# Prediction: halve the surface energy of a strained film

A small ripple on a strained solid releases elastic energy as it grows, but the extra surface costs energy. The curves come from a linear-elastic model in which atoms diffuse along the surface. In panel (a), the dashed curve is the surface cost acting alone, so the vertical gap from dashed to solid is the elastic drive. What happens if the surface energy is halved, with strain, stiffness and mobility unchanged?

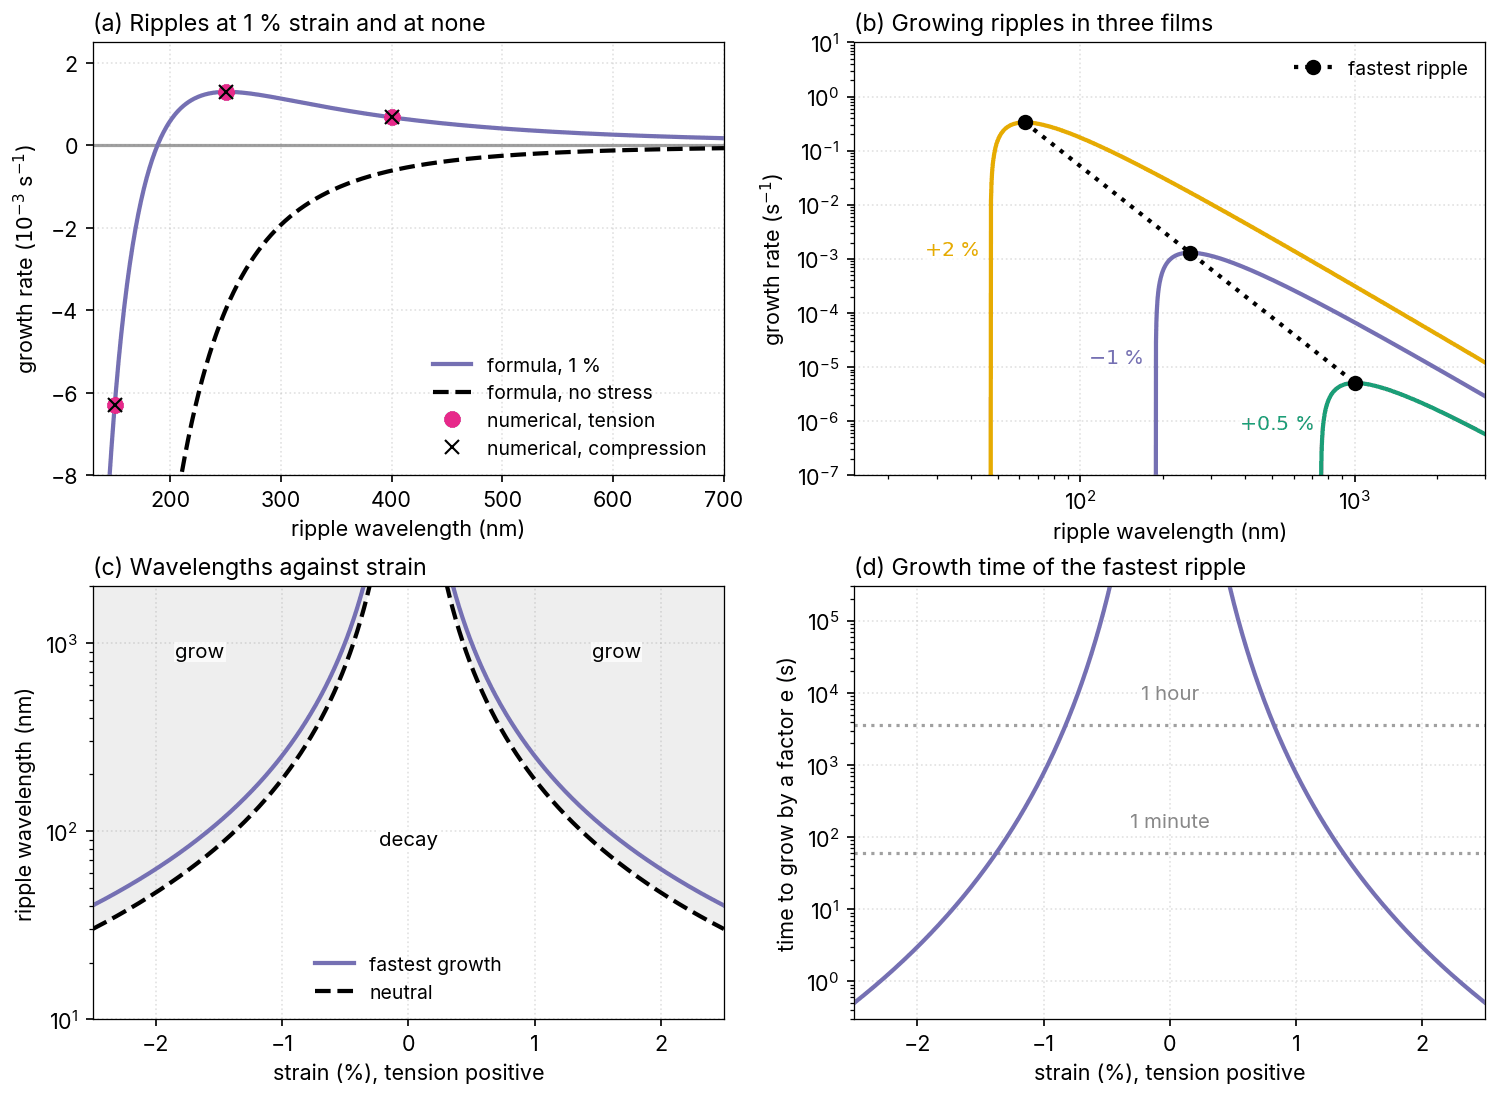

**Predicted change in (a).** The dashed curve moves halfway to zero at every wavelength, while the gap stays as it is. At 300 nm the gap is about $3\times10^{-3}\ \mathrm{s^{-1}}$. Half the dashed value there is about $-1$, in the units of the axis, so the new solid curve should pass near $+2$.

**Predicted change in (b).** With $k=2\pi/\lambda$ for wavelength $\lambda$, the growth rate is

$$s(k)=Ak^3-Bk^4,$$

where $A$ is the elastic part and $B$ is proportional to the surface energy. Halving $B$ gives

$$s_{\rm new}(2k)=8Ak^3-\tfrac{B}{2}\,16k^4=8\,s(k).$$

Every point therefore moves to half its wavelength and eight times its rate. On these logarithmic axes, each curve slides up and to the left without changing shape.

Follow the violet curve's long, straight tail: its slope is close to $-3$, exactly the direction of the slide. The tail moves along itself and stays almost where it was, while the peak and the steep left edge travel. Cheaper surface hardly speeds up the longest ripples; it opens the door to shorter ones.

The dotted line is steeper, with slope $-4$. Moving along it to half the wavelength would raise the rate 16 times, but the dots rise only 8 times. **All three dots should climb, yet land on a parallel line half as high as the present one.** For the green film, the new dot should sit near 500 nm and $4\times10^{-5}\ \mathrm{s^{-1}}$. Place the other two by the same move.